WHITE BEAR FUNCTIONALS, MARKS I AND II

Lecturer: Take hard spheres of radius R and diameter d = 2R. Each weighted density is a convolution of the density profile ρ(r) with a weight. The weight is Θ(R − r) for n3, δ(R − r) for n2, and (r/r) δ(R − r), a unit vector times the delta function, for the vector v2. The others follow as n1 = n2/(4πR), n0 = n2/(4πR²) and v1 = v2/(4πR). In a mixture we add the contributions of the species. With β = 1/(kT), the excess free energy is kT ∫ Φ dr.

Student: And in a uniform fluid?

Lecturer: The vectors vanish by symmetry. For one component, n0 = ρ, n1 = Rρ, n2 = 4πR²ρ and n3 = (4π/3)R³ρ = η, the packing fraction. Hence n1 n2 = 3η n0 and n2³ = 36π η² n0.

PROBLEM 1. From a pressure to mark I

Lecturer: The BMCSL equation of state for a uniform mixture is

βP = n0/(1 − n3) + n1 n2/(1 − n3)² + n2³(3 − n3)/[36π(1 − n3)³].

Find Φ in the form f(n3) n0 + a(n3) n1 n2 + b(n3) n2³.

Solution.

Student: One equation for three functions. That looks underdetermined.

Lecturer: The composition can vary, so the coefficients of n0, n1 n2 and n2³ must match separately. All the n's scale with the total density, so thermodynamics gives

βP = n0 − Φ + Σ n_i ∂Φ/∂n_i.

Write x for n3 and a prime for d/dx. The three coefficients require

1 + x f′ = 1/(1 − x),
(x a)′ = 1/(1 − x)²,
x b′ + 2b = (3 − x)/[36π(1 − x)³].

The first two give f = −ln(1 − x) and a = 1/(1 − x). Multiply the third by x, and its left side becomes (x² b)′:

36π x² b = ∫₀ˣ t(3 − t)/(1 − t)³ dt = x/(1 − x)² + ln(1 − x).

Student: You dropped three integration constants.

Lecturer: They would add c1 n0 + c2 n1 n2/n3 + c3 n2³/n3² to Φ. Each piece is linear in the total density, and the three depend differently on composition. The excess free energy per particle must vanish in the dilute limit at every composition, so all three constants are zero. The result is

b(n3) = [n3 + (1 − n3)² ln(1 − n3)]/[36π n3²(1 − n3)²].

Its limit at n3 → 0 is 1/(24π).

Student: The pressure knows nothing about v1 and v2. How do they enter?

Lecturer: By a further premise, taken from Rosenfeld's functional: replace n1 n2 by X = n1 n2 − v1·v2, and n2³ by Y = n2³ − 3 n2 v2·v2. Mark I is then

Φ_I = −n0 ln(1 − n3) + X/(1 − n3) + Y [n3 + (1 − n3)² ln(1 − n3)]/[36π n3²(1 − n3)²].

PROBLEM 2. A second route to the pressure

Lecturer: Insert one very large sphere into the uniform fluid. Show that the work of insertion requires βP = ∂Φ/∂n3, and test mark I for the pure fluid.

Solution.

Lecturer: Let the guest have radius R_b and be infinitely dilute. Its excess chemical potential is the derivative of the free energy with respect to its density:

βμ_ex = ∂Φ/∂n0 + R_b ∂Φ/∂n1 + 4πR_b² ∂Φ/∂n2 + (4π/3)R_b³ ∂Φ/∂n3.

For large R_b the leading work is P times the volume of the guest. Comparing the terms in R_b³ gives βP = ∂Φ/∂n3.

Student: Mark I was built from the pressure. Surely it passes.

Lecturer: It was built to pass the thermodynamic route. Here we differentiate at fixed n0, n1 and n2, and insert the pure-fluid values afterwards. The terms with n0 and n1 n2 agree with BMCSL. The third gives

36π η² b′(η) = (−2 + 5η − η²)/(1 − η)³ − (2/η) ln(1 − η),

where BMCSL has η²(3 − η)/(1 − η)³. Subtract, and use −2 + 5η − 4η² + η³ = −(1 − η)²(2 − η):

(∂Φ_I/∂n3 − βP)/ρ = −(2 − η)/(1 − η) − (2/η) ln(1 − η).

Student: Two terms of opposite sign. Perhaps they cancel at some density.

Lecturer: Expand both. The orders 0 and 1 cancel, and the rest is

−Σ (k − 1)/(k + 1) η^k, with k from 2 to ∞.

Every term is negative for 0 < η < 1. Mark I therefore gives too low an insertion pressure at each such density, starting with −η²/3.

PROBLEM 3. Can all mixtures be repaired?

Lecturer: Keep the first term −n0 ln(1 − n3). Require that both routes agree for independent n1 n2 and n2³, with a(0) = 1 and b(0) = 1/(24π). What follows?

Solution.

Lecturer: The thermodynamic coefficients are x a′ + a and x b′ + 2b. The insertion coefficients are a′ and b′. Equality means

(1 − x)a′ = a and (1 − x)b′ = 2b,

so a = 1/(1 − x) and b = 1/[24π(1 − x)²].

Student: Good, then use those.

Lecturer: Look at the pure-fluid pressure they produce:

βP/ρ = 1/(1 − η) + 3η/(1 − η)² + 3η²/(1 − η)³ = (1 + η + η²)/(1 − η)³.

BMCSL for one component gives the Carnahan-Starling form instead,

Z = βP/ρ = (1 + η + η² − η³)/(1 − η)³.

Within this form of Φ, agreement for all mixtures excludes the Carnahan-Starling pressure. We keep that pressure and ask for agreement in the pure fluid.

PROBLEM 4. Mark II

Lecturer: Keep −n0 ln(1 − n3) again. Find a and b such that the pure fluid has the Carnahan-Starling free energy and also obeys βP = ∂Φ/∂n3.

Solution.

Lecturer: The excess free energy per particle, in units of kT, is

∫₀^η (Z − 1)/t dt = (4η − 3η²)/(1 − η)²,

with Z taken at packing fraction t inside the integral. Put A = 3a and B = 36πb. The two requirements are

ηA + η²B = G, where G = (4η − 3η²)/(1 − η)² + ln(1 − η),
ηA′ + η²B′ = K, where K = Z − 1/(1 − η) = (3η − η³)/(1 − η)³.

Student: The second is a differential equation. You will need a boundary condition.

Lecturer: Differentiate the first equation and subtract the second. The derivatives of A and B drop out:

A + 2ηB = G′ − K = (3 − η²)/(1 − η)².

Together with A + ηB = G/η this is a linear pair with one solution for 0 < η < 1:

A = 2G/η − (G′ − K) = (5 − η)/(1 − η) + (2/η) ln(1 − η),
ηB = (G′ − K) − G/η = (−1 + 3η − η²)/(1 − η)² − (1/η) ln(1 − η).

Read η as n3 and split off the factors of Problem 3:

a = (1 + φ2/3)/(1 − n3), b = (1 − φ3/3)/[24π(1 − n3)²],

φ2 = [2n3 − n3² + 2(1 − n3) ln(1 − n3)]/n3,
φ3 = [2n3 − 3n3² + 2n3³ + 2(1 − n3)² ln(1 − n3)]/n3².

With the same vector premise as before, mark II is

Φ_II = −n0 ln(1 − n3) + X(1 + φ2/3)/(1 − n3) + Y(1 − φ3/3)/[24π(1 − n3)²].

Student: So mark II corrects the second term of mark I and leaves the rest?

Lecturer: No. Both marks have the same pure-fluid free energy, so a change Δa must be compensated by Δb = −Δa/(12π n3). Both terms change together.

The plot below shows how far the pressures of the pure fluid depart from the Carnahan-Starling value as η grows. The insertion pressure of mark I falls below that value, while the pressure of Problem 3, on which both routes agree for all mixtures, rises above it and is the further off at the higher densities shown. Mark II stays on the zero line by both routes.

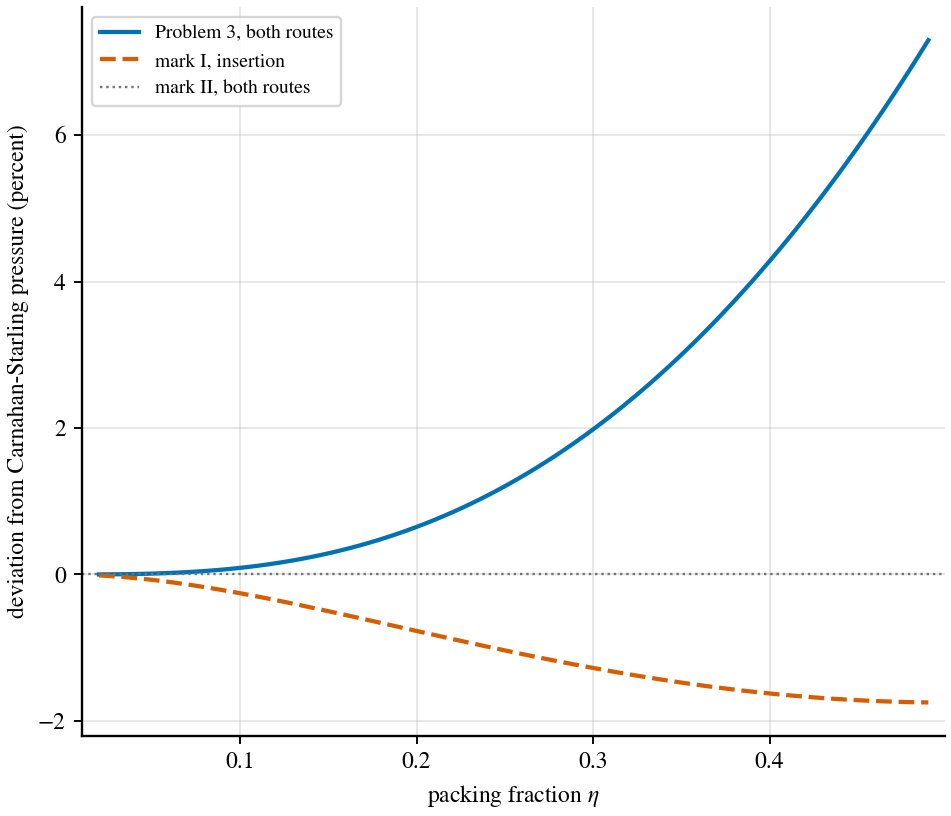

PROBLEM 5. A slab between two walls

Lecturer: Two flat hard walls stand a distance H apart. Sphere centres can occupy the width L = H − d, and we take L ≥ d. As a trial profile, give the centres the uniform density ρ of the reservoir. Find the grand potential per area and compare the two marks.

Solution.

Lecturer: Let s·d be the distance from a wall surface, with 0 ≤ s ≤ 1. A sphere of radius R about that point contains the centres in a cap of height s·d. Integrating over the cap gives

n3 = η s²(3 − 2s), n2 = 6ηs/d, |v2| = 6ηs(1 − s)/d.

At s = 1 these are the bulk values, which hold across the middle region of width L − d.

Student: Then the middle is trivial, and everything interesting sits in two edges.

Lecturer: Add it up. Let Φ_b be the bulk value and Φ(s) the edge value. The excess part is 2d ∫₀¹ Φ(s) ds + (L − d)Φ_b. Add the ideal part Lρ[ln(ρΛ³) − 1], with Λ the thermal wavelength, and subtract βμρL, where βμ = ln(ρΛ³) + dΦ_b/dρ. Since βP = ρ + ρ dΦ_b/dρ − Φ_b, the sum is

Ω/area = −PL + 2γ, βγ = d [∫₀¹ Φ(s) ds − Φ_b/2].

Student: The true profile is not a slab. What is this number worth?

Lecturer: If a profile minimises Ω for the chosen functional, its Ω cannot exceed that of the slab. The formula is then an upper bound for that functional.

Student: And both marks share P and Φ_b. Why should γ differ?

Lecturer: Because X and Y at the edge do not have their bulk ratio. From Δa = φ2/[3(1 − n3)] and the relation for Δb,

Φ_II − Φ_I = Δa [X − Y/(12π n3)].

Inserting the edge densities gives

Φ_II − Φ_I = [6η²/(πd³)] · [φ2/(1 − n3)] · s(1 − s)q(s)/(3 − 2s),
q(s) = 2 − 4s + 5s² − 2s³.

Student: A cubic with mixed signs could go negative.

Lecturer: Its derivative is −2(3s − 2)(s − 1), so its minimum on the interval lies at s = 2/3, where q = 26/27. Also n3 φ2 = 2 Σ n3^k/[k(k − 1)] with k from 3 to ∞, which is positive. Hence γ_II > γ_I for this slab at every 0 < η < 1.

PROBLEM 6. Liquid CO2 between carbon walls

Lecturer: Model a trench between two carbon hard-mask lines as a slit with flat hard walls, filled with liquid CO2 at 250 K. The wall distance is H = 2.0 nm. For the repulsive reference, replace each molecule by a sphere of assumed diameter d = 0.36 nm, at an assumed packing fraction η = 0.40. Evaluate both marks.

Solution.

Student: CO2 is a linear molecule, and it attracts its neighbours and the carbon.

Lecturer: The reference contains neither shape nor attraction, so every number below belongs to the hard-sphere model. The density is ρ = 6η/(πd³) = 16.4 nm⁻³, and the accessible width is L = 1.64 nm. It exceeds d, so Problem 5 applies.

Bulk reference:
Z = 6.93
P by the thermodynamic route, both marks: 3.91 × 10⁸ Pa
P by insertion, mark I: 3.85 × 10⁸ Pa
P by insertion, mark II: 3.91 × 10⁸ Pa

Student: So mark I disagrees with itself by how much?

Lecturer: Its insertion pressure is lower by 1.62 percent. Mark II closes that gap in the pure fluid.

Slab in the slit:
γ with mark I: −92.53 meV/nm²
γ with mark II: −92.37 meV/nm²
γ_II − γ_I: 0.168 meV/nm²
Ω/area with mark II: −4191 meV/nm²

Student: A negative tension at a purely repulsive wall? I don't believe it.

Lecturer: It belongs to the dividing surface you choose. We counted volume by the accessible width L. Count it by H instead: −PL = −PH + Pd, so each wall gains Pd/2. The tension at the wall surface is γ + Pd/2 = 347 meV/nm² with mark II, which is positive. Ω itself has not changed.

Student: Then for this slit, does the choice of mark matter?

Lecturer: For this slab the two tensions differ by less than one hundredth of their magnitude, and the thermodynamic pressure is the same. The choice matters more for the insertion route, where the relative error of mark I in the pressure exceeds the relative difference of the two slab tensions.